# Reflected-power floor of a match tuned by frequency alone

A lossless narrow-band match set for a load resistance $R_1$ and loaded by $R_2$ reflects, in the steady state, at least the fraction

$$F=\Gamma_0^2,\qquad \Gamma_0=\frac{R_2-R_1}{R_2+R_1}\tag{1}$$

of the forward power. In a series L–C branch a reactance error $\Delta X$ is cancelled, to first order, by the frequency shift $\Delta\omega=-\Delta X/(2L)$.

### At "lossless"

Phasors vary as $e^{j\omega t}$ and denote peak amplitudes. A generator of real impedance $Z_0$ sends the forward power $P_{\rm for}$ through a linear lossless network to a coil. Coil and discharge together are represented by a resistance $R_2$ in series with an inductance.

By Thévenin's theorem the coil sees a voltage $V$ behind an impedance $R_s+jX_s$. A lossless network preserves available power, so $P_{\rm for}=|V|^2/(8R_s)$. Let $X$ be the total loop reactance, $X_s$ plus that of the coil. The load takes the power $\tfrac12|V|^2R_2/[(R_s+R_2)^2+X^2]$, and the rest returns to the generator:

$$G\equiv\frac{P_{\rm ref}}{P_{\rm for}}=\frac{(R_2-R_s)^2+X^2}{(R_2+R_s)^2+X^2}.\tag{2}$$

### At "narrow-band" and "set for"

"Set for $R_1$" means that $R_s=R_1$ and $X=0$ at the design frequency $\omega_0$, with the coil in its first state, of resistance $R_1$ and inductance $L$. "Narrow-band" is the premise that $R_s$ and $R_2$ keep their values over the frequencies swept.

The reference circuit is an ideal transformer of impedance ratio $Z_0/R_1$ followed by a series capacitor $C=1/(\omega_0^2L)$. It has $R_s=R_1$ at every frequency. In the second state the coil has resistance $R_2$ and inductance $L_2=L+\Delta L>0$, both independent of frequency. The reactance error is $\Delta X=\omega_0\Delta L$, positive when inductive.

The setting is a coil driving a pulsed Cl₂ discharge at 2 MHz, whose resistance goes from 4 Ω to 10 Ω. The assumed model parameters are $L$ = 10 µH, $\Delta L$ = −0.8 µH, $Z_0$ = 50 Ω and $P_{\rm for}$ = 1000 W. They give $C$ = 633 pF and $\Delta X$ = −10.1 Ω. The floor (1) follows from the given resistances; numbers that involve assumed parameters belong to the model.

### At the count of variables

The six quantities $R_1,R_2,L,\Delta L,\omega_0,\omega$ contain two independent dimensions, resistance and time. They therefore form four groups:

$$\rho=\frac{R_2}{R_1},\qquad Q=\frac{\omega_0L}{R_1},\qquad \varepsilon=\frac{\Delta L}{L},\qquad u=\frac{\omega}{\omega_0}.$$

Here $\rho$ = 2.5, $Q$ = 31.4 and $\varepsilon$ = −0.08. The loop reactance is

$$\frac{X}{R_1}=Q\left[(1+\varepsilon)u-\frac1u\right].\tag{3}$$

With $y=X/(R_1+R_2)$, equation (2) rearranges to

$$G=F+(1-F)\frac{y^2}{1+y^2}.\tag{4}$$

The second term is non-negative and vanishes at $X=0$, which proves the bound (1). The groups $Q$, $\varepsilon$ and $u$ enter through $y$, while $F$ depends on $\rho$ alone. A perfect match imposes two real conditions, and in this circuit the frequency acts on just one of them.

### At "at least": small and large resistance steps

With $s=\ln\rho$ the floor is $F=\tanh^2(s/2)$. It is even in $s$, so multiplying and dividing the resistance by the same factor cost the same reflected power. Expanding the hyperbolic tangent for small steps, and $1-F=4\rho/(1+\rho)^2$ for large ones, gives

$$F=\frac{s^2}{4}\left(1-\frac{s^2}{6}+\dots\right)\qquad(|s|\ll1),$$

$$F=1-\frac4\rho+\frac8{\rho^2}-\dots\qquad(\rho\gg1).$$

The case $\rho\ll1$ follows from $\rho\to1/\rho$. A small step thus costs power in second order, whereas after a large step the delivered power falls inversely with the step factor. Take $F=1/2$ as the crossover; it lies at $\rho=3\pm2\sqrt2$.

In the setting $F$ = 18.4 %, or 184 W of reflected power. The leading small-step term gives 21.0 %, and its correction brings this to 18.1 %.

Inverting (1) shows that a tolerance $G\le g$ requires

$$\frac{1-\sqrt g}{1+\sqrt g}\le\rho\le\frac{1+\sqrt g}{1-\sqrt g}.\tag{5}$$

For an assumed $g$ = 0.01, the resistance must stay between 3.27 Ω and 4.89 Ω.

### At "reactance error": how much tuning recovers

The two limits of (4) are

$$G=F+(1-F)(y^2-y^4+\dots)\qquad(|y|\ll1),$$

$$G=1-(1-F)(y^{-2}-y^{-4}+\dots)\qquad(|y|\gg1).$$

They cross over at $|X|=R_1+R_2$, where the delivered power is half its tuned value. The two frequencies that solve $\omega L_2-1/(\omega C)=\pm(R_1+R_2)$ differ by $(R_1+R_2)/L_2$. In ordinary frequency this full width is 242 kHz.

A second crossover appears in the ratio of reflected to delivered power,

$$M=\frac{G}{1-G}=\frac{(R_2-R_1)^2+X^2}{4R_1R_2}.\tag{6}$$

The resistance and reactance errors add in quadrature. Tuning therefore removes more than half of $M$ when $|\Delta X|>|R_2-R_1|$, and less than half when the inequality is reversed. The model lies between the two crossovers, and tuning lowers $G$ from 46.1 % to 18.4 %.

### At the factor 2 in the shift

The slope of the branch reactance is $dX/d\omega=L+1/(\omega^2C)$. At the design resonance the capacitor contributes as much as the inductor, and the slope is $2L$. Setting $\Delta X+2L\,\Delta\omega=0$ gives the first-order shift.

The zero of (3) lies at $\omega_*=\omega_0(1+\varepsilon)^{-1/2}$, so that

$$\Delta\omega=\omega_*-\omega_0=-\frac{\Delta X}{2L}\left(1-\frac34\varepsilon+\dots\right).\tag{7}$$

A fall in inductance calls for a rise in frequency. The series converges for $|\varepsilon|<1$. For $\varepsilon\gg1$ the expansion is instead $\omega_*/\omega_0=\varepsilon^{-1/2}[1-1/(2\varepsilon)+\dots]$, and as $\varepsilon\to-1$ the required frequency diverges. In the model the shift is 80 kHz to first order, 84.8 kHz with the correction, and 85.1 kHz in full.

The reflected fraction $G$ of (2) is plotted against the drive frequency for the reference circuit, with $R_s$ = 4 Ω and $C$ = 633 pF held fixed. The inductance step alone moves the dip from $\omega_0$ to $\omega_*$, where the reflection still vanishes. When the resistance also rises to 10 Ω, the dip widens and no longer reaches zero, so retuning lowers $G$ from 46.1 % at $\omega_0$ only to the floor $F$ = 18.4 % at $\omega_*$.

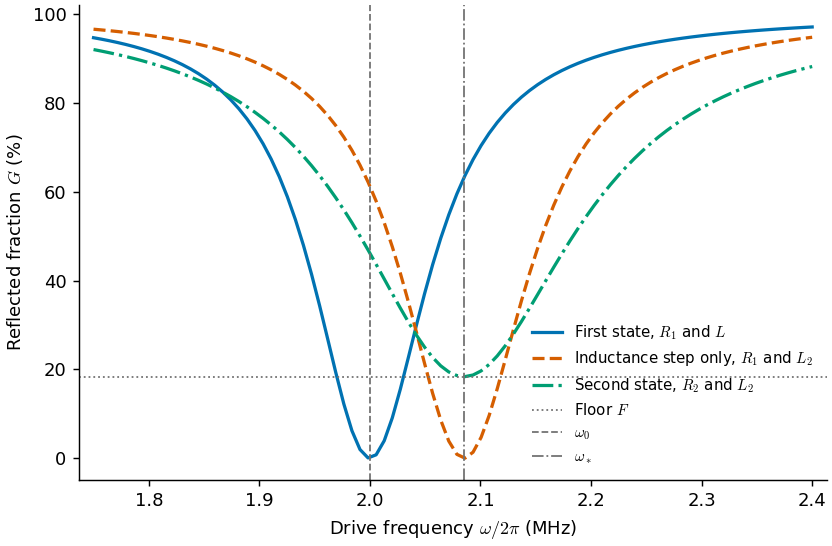

Inserting the first-order value $u=1-\varepsilon/2$ into (3) leaves $X/R_1=-\tfrac34Q\varepsilon^2$ at leading order. By (6), this residue matches the resistance error at

$$|\varepsilon|\approx\sqrt{\frac{4|\rho-1|}{3Q}}.$$

The range in which the linear rule reaches the neighbourhood of the floor therefore shrinks as $Q^{-1/2}$. In the model the linear rule yields $G$ = 18.5 %.

### At "cancelled": a finite tuning range

Let the generator cover $|u-1|\le w$, with $w<1$. The zero of (3) is accessible when

$$(1+w)^{-2}-1\le\varepsilon\le(1-w)^{-2}-1.$$

For small $w$ the limits on $\Delta X$ are $\omega_0L(\mp2w+3w^2+\dots)$. An assumed $w$ = 0.05 covers errors from −11.7 Ω to 13.6 Ω, which include that of the model.

Outside this interval the best frequency is the band edge nearest to $\omega_*$, because $X$ increases monotonically with $\omega$. The reflection then follows from (3) and (4) at that edge. For a fixed $\Delta X$ and small $w$, the crossover from range-limited to floor-limited operation lies at $Q\approx|\Delta X|/(2wR_1)$.

### At "narrow-band" again: resistances that vary with frequency

Now let $s(\omega)=\ln(R_2/R_s)$ vary smoothly, with logarithmic slope $m=ds/d\ln\omega$. Equation (2) gives

$$M=\sinh^2\frac s2+\frac{X^2}{4R_sR_2}.$$

Two corrections follow. First, moving to the zero of $X$ changes $s$ by $m\,\Delta\omega/\omega_0$ in first order. Since $dF/ds=4\rho F/(\rho^2-1)$, the reflection at that zero is

$$F_*=F\left[1+\frac{4m\rho}{\rho^2-1}\,\frac{\Delta\omega}{\omega_0}+\dots\right],\tag{8}$$

with $\rho$, $F$ and $m$ taken at $\omega_0$. This expansion requires a small shift and $|m\,\Delta\omega/\omega_0|\ll|\ln\rho|$. When these two quantities are equal in size, the drift can cancel the resistance error at first order.

Second, the minimum moves off the zero of $X$, since detuning changes the first term of $M$ linearly and the second quadratically. Mark values at the zero with a star, and define $v=\ln(\omega/\omega_*)$ and $Q_*=[\omega\,(dX/d\omega)/(2R_s)]_*$. Then

$$M=\sinh^2\frac{s_*}{2}+\frac{m_*v}{2}\sinh s_*+\frac{Q_*^2v^2}{\rho_*}+\dots$$

For large $Q_*$ at fixed $\rho_*$ and $m_*$, the minimum lies at $v=-m_*\rho_*\sinh s_*/(4Q_*^2)$. It lowers $M$ by $m_*^2\rho_*\sinh^2s_*/(16Q_*^2)$. The omitted terms, of orders $v^2$ and $Q_*^2v^3$, contribute at order $Q_*^{-4}$. Using $dG=(1-G)^2dM$ and $(1-F_*)^2\sinh^2s_*=4F_*$ gives

$$G_{\min}=F_*\left[1-\frac{m_*^2\rho_*}{4Q_*^2}+O(Q_*^{-4})\right].\tag{9}$$

Cancelling the reactance thus approaches the optimum when $Q_*\gg|m_*|\sqrt{\rho_*}/2$.

### At "match": a shunt capacitor in place of the transformer

Put a capacitor $C_p$ across the generator, with $q=\omega_0C_pZ_0=\sqrt{Z_0/R_1-1}$ and $Z_0>R_1$. The pair has impedance $Z_0/(1+jqu)$. Matching the first state requires a series capacitor with $1/(\omega_0C)=(Q-q)R_1$, and hence $Q>q$. In the second state

$$R_s=\frac{Z_0}{1+q^2u^2},\qquad \frac{X}{R_1}=Q(1+\varepsilon)u-\frac{Q-q}{u}-\frac{(1+q^2)qu}{1+q^2u^2}.$$

Differentiating at $u=1$, $\varepsilon=0$, with $R_2$ constant, gives

$$m=2\left(1-\frac{R_1}{Z_0}\right),\qquad \frac{dX}{d\omega}=2L(1-\kappa),\qquad \kappa=\frac{q}{Q(1+q^2)}.$$

The first-order shift is therefore divided by $1-\kappa$. In the model $m$ = 1.84 and $\kappa$ = 0.00864, and the reactance vanishes at a shift of 85.9 kHz.

The reflection there is $F_*$ = 21.13 %, against 21.13 % from (8). The relative correction in (9) is 0.0022, and direct minimisation of this circuit's reflection gives 21.09 %. This exceeds the value (1), because raising the frequency lowers $R_s$, away from $R_2$.

With the sign of $\Delta L$ reversed, the reflection at the zero of $X$ is 15.9 %, below the value (1). The constancy of the resistances is thus a necessary premise of the general bound.

### At the choice of setting for two pulse levels

Return to the reference circuit, retune the frequency in each state, and treat the transformer ratio, and with it $R_s$, as free. The two floors increase with $|\ln(R_1/R_s)|$ and $|\ln(R_2/R_s)|$. These distances sum to at least $|s|$, so the larger floor is least at $R_s=\sqrt{R_1R_2}$, where both equal

$$F_g=\tanh^2\frac s4.$$

For small steps $F_g/F=\tfrac14(1+s^2/8+\dots)$. For large $\rho$, $F_g=1-4/\sqrt\rho+8/\rho-\dots$, so the delivered power falls as $\rho^{-1/2}$ instead of $\rho^{-1}$.

In the setting, $R_s$ = 6.32 Ω gives $F_g$ = 5.07 %. By (5), both states can meet the tolerance $g$ if their resistance ratio is at most $[(1+\sqrt g)/(1-\sqrt g)]^2$, here 1.49. The given step exceeds this ratio.

### At "steady state": short and long bursts

In the reference circuit set for $R_1$, switch on the source $V\cos\omega_*t$ at $t=0$, with zero initial current and charge. Take the load as fixed at $R_2$ and $L_2$ throughout the burst. For an underdamped loop the current is

$$i=\frac{V}{R_1+R_2}\left[\cos\omega_*t-e^{-t/\tau}\left(\cos\omega_dt-\frac{\sin\omega_dt}{\omega_d\tau}\right)\right],$$

where $\tau=2L_2/(R_1+R_2)$ and $\omega_d^2=\omega_*^2-\tau^{-2}$. To leading order in $1/(\omega_*\tau)$ its envelope grows as $1-e^{-t/\tau}$. The model has $\tau$ = 1.31 µs and $\omega_*\tau$ = 17.2.

The forward voltage wave is half the source voltage, and the reflected wave is that half minus $R_1i$. The ratio of their envelopes is $\Gamma(t)=\Gamma_0+(1-\Gamma_0)e^{-t/\tau}$. Averaging $\Gamma^2$ over a burst of length $t_p=\theta\tau$ that spans many cycles gives

$$\bar G=F+2\Gamma_0(1-\Gamma_0)\frac{1-e^{-\theta}}{\theta}+(1-\Gamma_0)^2\frac{1-e^{-2\theta}}{2\theta}.$$

For $\theta\ll1$ this is $\bar G=1-(1-\Gamma_0)\theta+\dots$, so the reflection tends to totality. For $\theta\gg1$, dropping the exponentials leaves

$$\bar G=F+\frac{4\rho-2}{(\rho+1)^2}\,\frac{\tau}{t_p}.\tag{10}$$

The correction is negative for $\rho<1/2$, so the steady-state floor does not bound such a burst average. For $\rho>1$ the two terms of (10) are equal at $t_p=\tau(4\rho-2)/(\rho-1)^2$. An assumed burst of 50 µs gives $\bar G$ = 20.1 %.

At fixed $\Delta X$ and resistances, a larger inductance reduces the required shift but lengthens the transient. To leading order in $\varepsilon$ their product is independent of $L$:

$$|\Delta\omega|\,\tau=\frac{|\Delta X|}{R_1+R_2}.$$

### At the crossovers: where the reference circuit stands

| Variable | Meaning of the crossover | Crossover | Model |
|---|---|---|---|
| $\rho$ | Floor reaches half the forward power | 5.83 | 2.50 |
| $\lvert\Delta X\rvert$ | Reactance and resistance errors contribute equally to $M$ | 6 Ω | 10.1 Ω |
| $\lvert\Delta X\rvert$ | Untuned delivered power is half the tuned value | 14 Ω | 10.1 Ω |
| $\lvert\varepsilon\rvert$ | Leading residue of the linear rule equals the resistance error | 0.252 | 0.0800 |
| $Q$ | First-order shift fills the tuning range | 25.1 | 31.4 |
| $t_p$ | Transient term of (10) equals the floor | 4.67 µs | 50 µs |